\textbf{Question.} I have a niobium film clamped on sapphire and load it with hydrogen from the gas. Stress-free, my lattice-gas model of the hydride separates into a dilute and a dense phase below a critical temperature. The substrate keeps the film from expanding sideways. How does the critical temperature scale with the attraction, the site volume, the film stiffness and the hydrogen-induced strain? When does clamping remove the transition, and which side am I on at 300 K?

\textbf{Answer.} Clamping subtracts an elastic repulsion from the attraction:
\begin{equation}
T_c=\frac{W-2vMe^2}{4k},\qquad W>2vMe^2 .
\end{equation}
If $W\le 2vMe^2$, there is no critical temperature.

\textbf{Premises.} Let $x$ be the fraction of hydrogen sites occupied, $v$ the volume per site in the hydrogen-free film, and $e$ the free linear strain per unit $x$. The stress-free attraction energy per site is $-Wx^2/2$. The substrate is rigid, the top surface is free of stress, and $x$ varies with height alone. Elasticity is linear, with constants independent of $x$ and $T$. Interface energies are left out.

\textbf{Derivation.} The film wants to expand by $ex$ but has zero total lateral strain, so its elastic lateral strain is $s=-ex$ in both directions. The biaxial modulus $M$ gives a stress $Ms$ in each direction, hence an energy density $2\times\tfrac12 Ms^2=Me^2x^2$. Apart from terms linear in $x$, the free energy per site is
\begin{equation}
f=kT\left[x\ln x+(1-x)\ln(1-x)\right]-\tfrac12Wx^2+vMe^2x^2 ,
\end{equation}
and its curvature is
\begin{equation}
f''=\frac{kT}{x(1-x)}-W+2vMe^2 .
\end{equation}
The first term is smallest at $x=1/2$, where it equals $4kT$. Above $T_c$ the curvature is therefore positive at every $x$; below $T_c$ it is negative at $x=1/2$, and the film can lower its energy by separating. This proves the formula.

A lateral strain $s_0$ already present before loading changes the elastic term to $vM(s_0-ex)^2$. That adds a constant and a term linear in $x$, so $T_c$ stays the same.

\textbf{Dimensional analysis.} The energies are $kT_c$, $W$ and $vM$, while $e$ is a pure number. Dimensions alone allow $kT_c/W$ to depend on $vM/W$ and $e$ separately. Linear elasticity combines them into one ratio:
\begin{equation}
\lambda=\frac{2vMe^2}{W},\qquad \frac{T_c}{T_0}=1-\lambda,\qquad T_0=\frac{W}{4k}.
\end{equation}
Film thickness does not appear, because each layer carries its own elastic energy.

\textbf{Regimes.}
\begin{itemize}
\item \emph{Weak clamping, $\lambda\ll1$.} This is the limit of small $v$, $M$ or $e$, or of large $W$. The leading result is $T_0$, with relative correction $-\lambda$: linear in $v$ and $M$, quadratic in $e$, inverse in $W$.
\item \emph{Near the threshold, $\lambda\to1^-$.} $T_c$ vanishes linearly in each parameter. With $e_*=\sqrt{W/(2vM)}$ and $\delta=1-e/e_*$,
\begin{equation}
T_c=T_0\,(2\delta-\delta^2),
\end{equation}
so the leading term is $2T_0\delta$ and the correction is $-T_0\delta^2$. For $v$ or $M$ the coefficient is 1 instead of 2, without a quadratic term. For $W$, $T_c=(W-W_*)/4k$ with $W_*=2vMe^2$.
\item \emph{Strong clamping, $\lambda>1$.} The film fills continuously. At $x=1/2$ the chemical potential $\mu=f'$ has slope $d\mu/dx=2vMe^2+(4kT-W)$. When $2vMe^2$ far exceeds both $4kT$ and $W$, the elastic term sets this slope and the bracket is the correction.
\end{itemize}
I put the crossover at $\lambda=1/2$, where clamping has halved the critical temperature. It lies at $e=e_*/\sqrt2$, at $W=2W_*$, or at half the threshold value of $v$ or $M$.

\textbf{Numbers for niobium.} For cubic crystals, minimising the elastic energy over the normal strain gives
\begin{equation}
M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad
M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}
\end{equation}
for (001) and (111) film planes. I use the compiled room-temperature constants listed by Blaschke: $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The hydrogen parameters are assumed: $W=$ 0.2 eV, $v=$ 18 \AA$^3$ and $e=$ 0.05. They give $T_0=$ 580 K and

\begin{center}
\begin{tabular}{lccccc}
Plane & $M$ (GPa) & $\lambda$ & $e_*/\sqrt2$ & $e_*$ & $T_c$ (K)\\
\hline
(001) & 234 & 0.658 & 0.0436 & 0.0616 & 199\\
(111) & 141 & 0.396 & 0.0562 & 0.0795 & 351
\end{tabular}
\end{center}

The two planes lie on opposite sides of the crossover. For (001), the threshold expansion has a leading term of 219 K and a correction of $-$20.7 K.

At 300 K the model's (001) film takes up hydrogen without separating, while its (111) film still has a two-phase range around $x=1/2$. These critical temperatures belong to the model, since they rest on the assumed $W$, $v$ and $e$.

The critical temperature $T_c$ is plotted against the hydrogen-induced strain $e$ for both film planes, with $W=$ 0.2 eV, $v=$ 18 \AA$^3$ and the elastic constants held fixed. At the assumed $e=$ 0.05, the line at 300 K passes between the two curves, above the (001) film's $T_c$ and below the (111) film's. Towards the right edge the (001) curve falls almost to zero, just short of its threshold $e_*=$ 0.0616, while the (111) film still has a transition there.

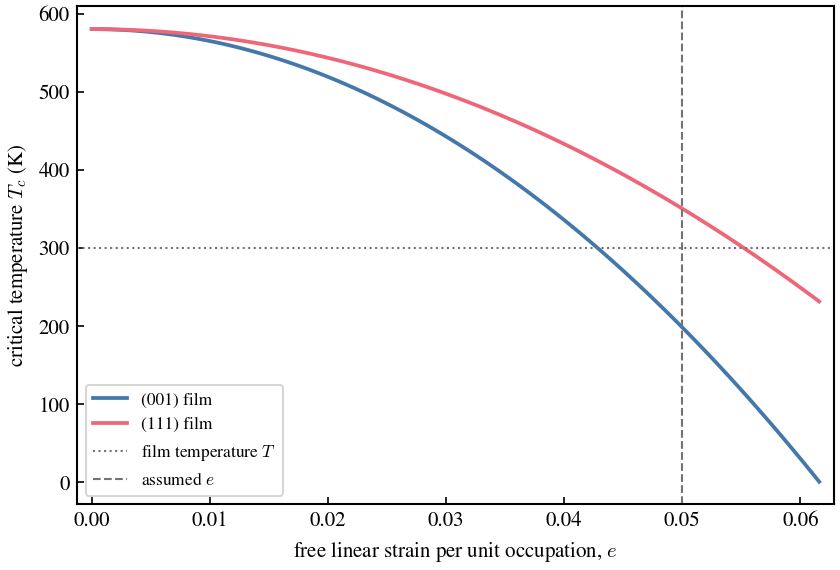

